Dear colleague,

An As$_4^+$ beam delivers arsenic to your nanowire contact four atoms at a time, and this changes the scatter of the number $N$ of atoms from one contact to the next. If clusters of $n$ dopant atoms arrive as a Poisson process and come to rest independently of one another, the ratio of variance to mean is
\begin{equation}
F\equiv\frac{\mathrm{Var}\,N}{\langle N\rangle}=1+(n-1)P .
\label{eq:main}
\end{equation}
Here $P$ is the probability that one specified other atom of the same cluster lies in the counted region, given that a first atom does. Angle brackets denote averages over repetitions of the implant, and $N$ counts atoms whatever their electrical state.

The smallest model in which the end of a contact can divide a cluster gives each atom two cells to choose from. Take a long wire that presents a width $w$ to the beam, and cut it into cells of length $a$. Let the clusters land on the boundaries between cells, which I call sites. I make three assumptions.

First, the numbers of clusters landing on different sites are independent Poisson variables with a common mean $\lambda$. If $D$ is the dose in atoms per unit area, the ion dose is $D/n$, and
\begin{equation}
\lambda=\frac{Dwa}{n}.
\label{eq:lambda}
\end{equation}
Second, each atom of a cluster, independently of its partners, stops in the cell to the left of its site with probability $f/2$, stops in the cell to the right with probability $f/2$, or is lost with probability $1-f$. An atom is lost if it ends outside the layer you count, and $0<f\le1$. Third, the fate of a cluster does not depend on the other clusters, and an atom at rest stays where it is. The contact consists of $m$ adjacent cells and has length $L=ma$. The beam extends past both of its ends, so the two end sites receive the same mean $\lambda$ as the others.

You can do the case of one cell, no loss and $n=4$ by counting. Two sites feed the cell. A cluster on either has 16 equally likely arrangements of its atoms between left and right, and it puts $k=0,1,2,3,4$ atoms into the cell in $1,4,6,4,1$ of them. By the splitting theorem for Poisson variables, a Poisson number of clusters sorted independently into classes gives independent Poisson numbers in the classes. The number $M_k$ of clusters that contribute $k$ atoms therefore has mean and variance both equal to $\nu_k=2\lambda\binom{4}{k}/16$. Since $N=\sum_k kM_k$,
\begin{equation}
\langle N\rangle=\sum_k k\,\nu_k=4\lambda,\qquad
\mathrm{Var}\,N=\sum_k k^2\nu_k=10\lambda ,
\label{eq:count}
\end{equation}
and $F=5/2$. Given that one atom is in the cell, a specified partner has gone the same way with probability $P=1/2$. Equation~(\ref{eq:main}) then gives $1+3/2$, the same value.

For any $m$, $f$ and $n$, use the generating function $G(z)=\langle z^N\rangle$. At $z=1$ the first derivative of $\ln G$ is $\langle N\rangle$, and the second is $\langle N(N-1)\rangle-\langle N\rangle^2=\mathrm{Var}\,N-\langle N\rangle$. A cluster whose atoms each enter the contact with probability $p$ has the generating function $g(z)=(1-p+pz)^n$. A site that receives a Poisson number $J$ of such clusters contributes the factor
\begin{equation}
\sum_{J=0}^{\infty}e^{-\lambda}\frac{\lambda^J}{J!}\,g(z)^J
=\exp\{\lambda[g(z)-1]\}.
\label{eq:site}
\end{equation}
The contact has $m-1$ interior sites with $p=f$ and two end sites with $p=f/2$. The sites are independent, so their factors multiply:
\begin{equation}
\ln G=(m-1)\lambda\left[(1-f+fz)^n-1\right]
+2\lambda\left[\left(1-\frac f2+\frac{fz}{2}\right)^n-1\right].
\label{eq:G}
\end{equation}
Differentiating once and twice at $z=1$ gives
\begin{equation}
\langle N\rangle=n\lambda fm=fDwL,\qquad
\mathrm{Var}\,N-\langle N\rangle=n(n-1)\lambda f^2\left(m-\frac12\right),
\label{eq:moments}
\end{equation}
and hence
\begin{equation}
F=1+(n-1)f\left(1-\frac{1}{2m}\right).
\label{eq:F}
\end{equation}

Now find $P$ without using the variance. Each interior site supplies on average $n\lambda f$ atoms to the contact, and the two end sites together supply another $n\lambda f$. An atom in the contact thus comes from an interior site with probability $(m-1)/m$ and from an end site with probability $1/m$. Its specified partner is in the contact with probability $f$ in the first case and $f/2$ in the second, so
\begin{equation}
P=\frac{m-1}{m}\,f+\frac1m\,\frac f2=f\left(1-\frac1{2m}\right).
\label{eq:P}
\end{equation}
Equations~(\ref{eq:F}) and (\ref{eq:P}) together are Eq.~(\ref{eq:main}), for every length of contact and every dose.

The dose has dropped out of $F$, and single ions, $n=1$, give the Poisson value $F=1$. For clusters, $F$ rises from $1+(n-1)f/2$ in one cell to $1+(n-1)f$ in a long contact. This limit equals $n$ when $f=1$ and lies below $n$ otherwise. To reach $F=4$ with As$_4^+$ in this model, your region must be long and must also take in the whole depth and width over which the atoms spread.

The rise of $F$ with length comes from a correlation between neighbouring cells. Two neighbours with counts $N_1$ and $N_2$ share one site, which adds $\lambda[(1-f+fz_1/2+fz_2/2)^n-1]$ to $\ln\langle z_1^{N_1}z_2^{N_2}\rangle$. No other term contains both variables, and the mixed derivative at $z_1=z_2=1$ gives the covariance $C$ and the correlation coefficient $r$:
\begin{equation}
C=\frac{n(n-1)\lambda f^2}{4},\qquad
r=\frac{C}{\mathrm{Var}\,N_1}=\frac{(n-1)f}{4+2(n-1)f}.
\label{eq:cov}
\end{equation}
Cells farther apart share no site and are independent. The variance of $m$ cells is therefore $m\,\mathrm{Var}\,N_1+2(m-1)C$, which reproduces Eq.~(\ref{eq:moments}).

For numbers, take $n=4$, a dose of 1 atoms per nm$^2$ and a width of 5 nm. I assume a cell length of 2 nm and a retained fraction $f$ of 0.8. Both are parameters of the model, so the results below belong to the model and to no particular material. Each site receives on average 2.50 clusters, and neighbouring cells have a correlation coefficient of 0.273. The table gives the relative scatter $\delta=\sqrt{F/\langle N\rangle}$ for As$_4^+$ and for single As$^+$ ions with the same $D$, $a$ and $f$.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$m$ & $L$ (nm) & $\langle N\rangle$ & $P$ & $F$ & $\delta$, As$_4^+$ (\%) & $\delta$, As$^+$ (\%)\\
\hline
1 & 2 & 8 & 0.40 & 2.20 & 52.4 & 35.4\\
2 & 4 & 16 & 0.60 & 2.80 & 41.8 & 25.0\\
5 & 10 & 40 & 0.72 & 3.16 & 28.1 & 15.8\\
20 & 40 & 160 & 0.78 & 3.34 & 14.4 & 7.9\\
\hline
\end{tabular}
\end{center}

In the contact of length 10 nm the clusters widen the distribution by the factor $\sqrt F$, which is 1.78. Because $\langle N\rangle$ is proportional to the dose and $F$ is independent of it, you would need $F$ times the dose, or 3.16 atoms per nm$^2$, to recover the relative scatter of the single ions.

The model also gives the fraction of contacts that receive too few atoms. Expanding Eq.~(\ref{eq:G}) by the binomial theorem gives $\ln G=\sum_{k=1}^n\nu_k(z^k-1)$, where the mean number of clusters that contribute $k$ atoms is now
\begin{equation}
\nu_k=\lambda\binom nk\left[(m-1)f^k(1-f)^{n-k}
+2\left(\frac f2\right)^k\left(1-\frac f2\right)^{n-k}\right].
\label{eq:nu}
\end{equation}
The probability of an empty contact is $G(0)=\exp(-\sum_{k\ge1}\nu_k)$. Since $\sum_{k\ge1}\nu_k\le\sum_k k\nu_k=\langle N\rangle$, it is at least the Poisson value $e^{-\langle N\rangle}$. A single cell is empty with probability 1.29\% for As$_4^+$ and 0.0335\% for As$^+$.

The probability of a count $N$ is the Fourier coefficient of $e^{iN\theta}$ in $G(e^{i\theta})$. Summing these coefficients from zero to a threshold $N_c$ as a geometric series gives
\begin{equation}
\mathrm{Prob}(N\le N_c)=\frac1\pi\int_0^\pi e^{A}
\cos\left(B-\frac{N_c\theta}{2}\right)
\frac{\sin[(N_c+1)\theta/2]}{\sin(\theta/2)}\,d\theta ,
\label{eq:tail}
\end{equation}
with $A=\sum_k\nu_k(\cos k\theta-1)$ and $B=\sum_k\nu_k\sin k\theta$. Suppose you reject a contact of length 10 nm when it holds 20 atoms or fewer, that is, at most half its mean. You then reject 3.10\% of the contacts with As$_4^+$ and 0.0368\% with As$^+$, a ratio of 84 at equal mean doping.

The general statement needs neither the cells nor the independence of atoms within a cluster. Keep the Poisson arrival and the third assumption, and let $\rho(x)\,dx$ be the mean number of clusters landing in the element $dx$ about the point $x$. Label the $n$ atoms of each cluster in random order, so that all atoms, and all pairs, are statistically equivalent. For a cluster landing at $x$, let $q_1(x)$ be the probability that atom 1 ends in the region, and $q_2(x)$ the probability that atoms 1 and 2 both do. If the cluster puts $K$ atoms into the region, $K(K-1)$ is the number of ordered pairs it puts there, so
\begin{equation}
\langle K\rangle_x=n\,q_1(x),\qquad
\langle K(K-1)\rangle_x=n(n-1)\,q_2(x).
\label{eq:pairs}
\end{equation}
Equation~(\ref{eq:site}) holds for any single-cluster generating function. Applied to each element $dx$, it gives $\ln G=\int\rho\,[\langle z^K\rangle_x-1]\,dx$, whose first two derivatives at $z=1$ are
\begin{equation}
\langle N\rangle=n\int\rho\,q_1\,dx,\qquad
\mathrm{Var}\,N-\langle N\rangle=n(n-1)\int\rho\,q_2\,dx .
\label{eq:genmom}
\end{equation}
For a finite, nonzero mean, their ratio is Eq.~(\ref{eq:main}) with
\begin{equation}
P=\frac{\int\rho\,q_2\,dx}{\int\rho\,q_1\,dx},
\label{eq:genP}
\end{equation}
which is the conditional probability defined at the outset. Since $0\le q_2\le q_1$, we have $1\le F\le n$. The ratio tends to $n$ when the region grows in such a way that the partner of a counted atom is outside it with vanishing probability. The chain is the case in which the integrals are sums over sites, with $q_1=p$ and $q_2=p^2$.

Equation~(\ref{eq:genP}) also covers correlated loss. Change the second assumption so that a cluster is kept whole with probability $f$ and lost whole otherwise, while the atoms of a kept cluster still choose left or right independently. Interior sites then have $q_1=q_2=f$, and end sites have $q_1=f/2$ and $q_2=f/4$. The mean is unchanged, but $P=1-1/(2m)$, so $F$ tends to $n$ in a long contact for any $f$. For the contact of length 10 nm, $F$ becomes 3.70 in place of 3.16.

To compare the chain with a continuous wire, return to independent loss and let clusters land uniformly along the axis, with $\rho=Dw/n$. Let the atoms be displaced along the axis by amounts $\xi_i$ whose joint distribution does not depend on $x$, and let each be retained with probability $f$ independently of the displacements. One atom lies within the length $L$ for a range $L$ of landing points. Two atoms with separation $s=\xi_1-\xi_2$ both lie within it for a range $(L-|s|)_+$, where $y_+$ is the larger of $y$ and zero. For finite $\langle|s|\rangle$, Eq.~(\ref{eq:genP}) becomes
\begin{equation}
P=\frac fL\left\langle(L-|s|)_+\right\rangle
=f\left[1-\frac{\langle|s|\rangle}{L}
+\frac{\langle(|s|-L)_+\rangle}{L}\right].
\label{eq:cont}
\end{equation}
In the chain, $|s|$ is $0$ or $a$ with equal probability, so $\langle|s|\rangle=a/2$ and the last term vanishes, which returns Eq.~(\ref{eq:P}). This fixes the meaning of the cell length: it is twice the mean axial separation of two atoms of one cluster. With that choice the chain has the same $F$ as any such continuous wire in which no separation exceeds $L$.

If the displacements are independent Gaussians of standard deviation $\sigma$, then $s$ is Gaussian with variance $2\sigma^2$, and $\langle|s|\rangle=2\sigma/\sqrt\pi$. The average in Eq.~(\ref{eq:cont}) gives
\begin{equation}
P=f\left[\mathrm{erf}\,u-\frac{1-e^{-u^2}}{\sqrt\pi\,u}\right],
\qquad u=\frac{L}{2\sigma}.
\label{eq:gauss}
\end{equation}
Matching the mean separations requires $\sigma=\sqrt\pi\,a/4$, or 0.886 nm for the assumed cell. The Gaussian wire then has a ratio $F$ of 2.2706 at $L=a$, against 2.2000 for the chain, and 2.8003 at $L=2a$, against 2.8000. The excess comes from the last term of Eq.~(\ref{eq:cont}), which is positive and decreases with $L$.

For independent loss, and for lengths that no separation exceeds, your counts should therefore fall on a straight line when $F$ is plotted against $1/L$:
\begin{equation}
F=1+(n-1)f-(n-1)f\,\frac{\langle|s|\rangle}{L}.
\label{eq:line}
\end{equation}
With the assumed parameters the intercept is 3.4 and the slope is $-$2.4 nm. The mean count gives $f=\langle N\rangle/(DwL)$ separately, so the slope determines the mean separation of cluster partners. For $f<1$ the intercept distinguishes the two kinds of loss: it is $1+3f$ if the atoms of As$_4^+$ are lost one by one, and $4$ if the clusters are lost whole.

How short can a contact be before the straight line fails? The plot shows $F$ against $1/L$ for As$_4^+$ with $f=0.8$ and $a=2$ nm, with the chain's lines for the two kinds of loss continued to lengths below one cell. The Gaussian wire, with $\sigma=0.886$ nm, follows the line for independent loss closely down to about $L=2a$ and lies increasingly above it at shorter lengths, while the two kinds of loss differ most in long contacts, where $F$ tends to 3.4 and to $4$.

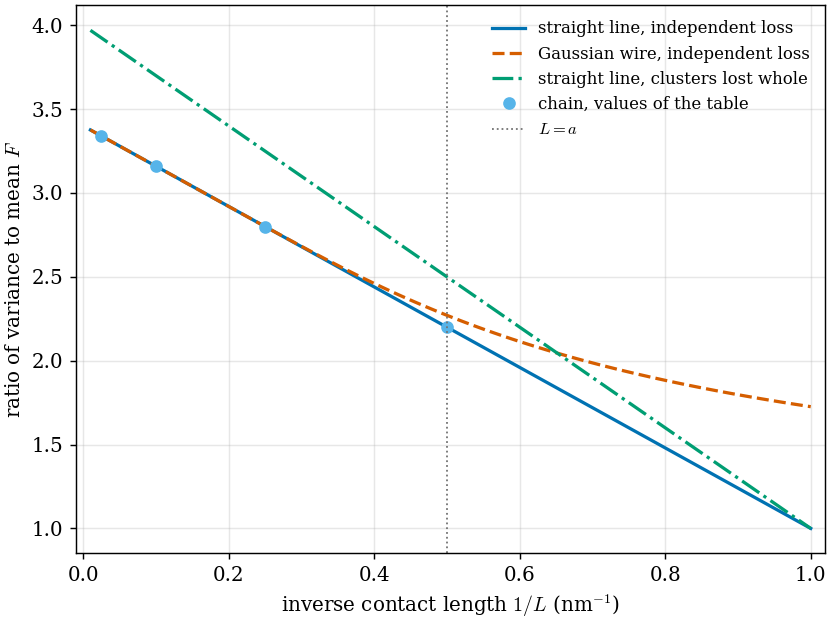

With best regards